## How much gold can a thin joint take?

**Lecturer:** A thin Sn-Pb joint lies under a gold-plated lead. Let $h$ be the gold thickness, $A$ the total gold-plated area that the solder wets, and $V$ the solder volume before any gold enters it. The solder starts free of gold, all the gold over $A$ dissolves, and no material leaves the joint. For a chosen embrittlement limit $w$, a mass fraction with $0<w<1$, the claim is that the joint's average gold mass fraction stays below $w$ if and only if

$$h<\frac{w}{1-w}\,\frac{\rho_s V}{\rho_{\mathrm{Au}}A}.$$

Here $\rho_s$ and $\rho_{\mathrm{Au}}$ are the densities of the solder and the gold.

**Student:** Why should I believe the factor $w/(1-w)$? Can you show it in a joint small enough to count?

**Lecturer:** Take one flat lead face of area $a$, with gold on that face and none on the pad. The solder below it has uniform thickness $t$, so $A=a$ and $V=at$. Now divide the solder into $n$ parcels, each as heavy as the whole gold film. After dissolution, one parcel in $n+1$ is gold:

$$f=\frac{1}{n+1}.$$

Setting $f=w$ gives $n=(1-w)/w$.

**Student:** And if that is not a whole number?

**Lecturer:** Then read $n$ as the ratio of solder mass to gold mass. The formula for $f$ is unchanged, because it is gold mass divided by total mass. That ratio is

$$n=\frac{\rho_s a t}{\rho_{\mathrm{Au}} a h}.$$

Putting in $n=(1-w)/w$ and solving for $h$ gives the threshold

$$h_{\max}=\frac{w}{1-w}\,\frac{\rho_s}{\rho_{\mathrm{Au}}}\,t.$$

The area has cancelled.

**Student:** Numbers, please.

**Lecturer:** Choose a limit of 4 %, a solder thickness of 40 µm and a face of 0.5 mm². For the model joint I use assumed densities of 8.5 g/cm³ for the solder and 19 g/cm³ for the gold. The count is $n=$ 24 solder parcels to one gold parcel. The solder weighs 0.170 mg, the gold at the threshold weighs 0.00708 mg, and the threshold thickness is 0.746 µm. These are results for the model joint, since they rest on the assumed densities.

### "Why not just $w$ times the solder mass?"

**Student:** The limit is a fraction $w$. Why can't I multiply the solder mass $m_s$ by $w$ and stop?

**Lecturer:** Because the gold you add also increases the total mass. Start with $w m_s$ of gold. That addition makes the joint heavier by $w m_s$, which permits another $w^2 m_s$ of gold, and so on:

$$m_{\mathrm{Au}}=m_s\,(w+w^2+w^3+\dots)=\frac{w}{1-w}\,m_s.$$

If you stop after the first term, the fraction is $w/(1+w)$, which is below $w$. Your film would meet the limit, but at 0.716 µm it would be thinner than the limit requires.

**Student:** Then may I drop the densities and set $h/t=w/(1-w)$?

**Lecturer:** That treats $w$ as a volume fraction. The resulting mass fraction is

$$f=\frac{w}{w+(1-w)\,\rho_s/\rho_{\mathrm{Au}}}.$$

With our densities it equals 8.52 %, which breaks the limit. Whenever $\rho_s<\rho_{\mathrm{Au}}$, the denominator is smaller than 1 and $f$ exceeds $w$.

### From the small joint to the general statement

**Student:** Your joint has one flat face. The claim has an arbitrary $V$ and $A$.

**Lecturer:** Let the plated surface consist of flat faces with total area $A$, all carrying thickness $h$. The gold volume is then $Ah$, whatever the shape of the solder. Conservation of mass gives

$$f(h)=\frac{\rho_{\mathrm{Au}}Ah}{\rho_{\mathrm{Au}}Ah+\rho_sV}.$$

Its slope is

$$\frac{df}{dh}=\frac{\rho_{\mathrm{Au}}A\,\rho_sV}{(\rho_{\mathrm{Au}}Ah+\rho_sV)^2}>0,$$

so thicker gold means a larger fraction. The denominator of $f$ is positive, so $f<w$ is equivalent to

$$(1-w)\,\rho_{\mathrm{Au}}Ah<w\,\rho_sV.$$

Dividing by the positive factor $(1-w)\rho_{\mathrm{Au}}A$ gives the claim. The small joint is the case $V/A=t$, and there the general bound becomes $h<h_{\max}$, the value found by counting parcels.

**Student:** What if the pad is gold-plated too?

**Lecturer:** With the same thickness on both faces, $A=2a$ while $V=at$. The bound halves to 0.373 µm on each face.

### "An average can hide a bad corner"

**Student:** Suppose the lead sits unevenly. Does the bound protect the thin side?

**Lecturer:** Test that with two columns. Return to the single plated face and split it into equal halves, with solder thicknesses of 30 µm and 50 µm. Their mean is $t=$ 40 µm, so $V$, $A$ and $h_{\max}$ are unchanged. Now forbid exchange between the columns, but let each one mix completely. At $h=h_{\max}$, column $i$ has

$$f_i=\frac{h_{\max}}{h_{\max}+(\rho_s/\rho_{\mathrm{Au}})\,t_i}=\frac{wt}{wt+(1-w)t_i}.$$

| Column | Solder thickness (µm) | Gold mass fraction (%) |
|---|---:|---:|
| Thin | 30 | 5.26 |
| Thick | 50 | 3.23 |
| Whole joint | mean 40 | 4 |

**Student:** So the whole joint sits at the limit while the thin column is above it.

**Lecturer:** Yes. The general statement concerns the average over $V$. To keep each isolated column below $w$, apply the bound to each column separately. The thin one then sets the condition, $h<$ 0.559 µm.

The thin column, the thick column and the whole joint are compared here as the gold thickness $h$ grows, with solder thicknesses fixed at 30 µm, 50 µm and a mean of 40 µm, and with the same assumed densities. The thin column reaches the limit of 4 % first, the whole joint follows at $h_{\max}=$ 0.746 µm, and the thick column crosses last.

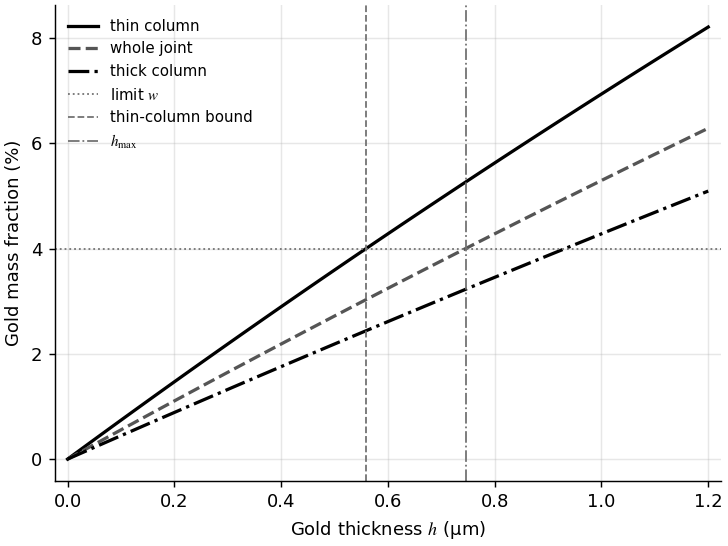

**Student:** And during ageing? If the dissolved gold later goes into a growing intermetallic, does the average fall?

**Lecturer:** Draw the boundary around the solder and every intermetallic formed from it and the gold. Moving gold from solution into a compound inside that boundary changes neither the gold mass nor the total mass. The average $f$ therefore stays the same.

### Using the bound in reverse

**Student:** My drawing specifies 1.0 µm of gold on the lead. Can I keep it?

**Lecturer:** In the uniform model joint with one plated face, that gives 5.29 % gold, above the chosen limit. If the gold thickness is fixed, solve the bound for the solder:

$$t>\frac{1-w}{w}\,\frac{\rho_{\mathrm{Au}}}{\rho_s}\,h.$$

The solder must be thicker than 53.6 µm.

**Student:** Could I keep the solder thickness and make the lead face wider instead?

**Lecturer:** At fixed $t$, a wider plated face adds gold and solder in the same proportion. Both $V$ and $A$ grow with $a$, so $V/A=t$ and the gold fraction stay where they were. To keep your gold thickness and meet the limit, you must raise $V/A$.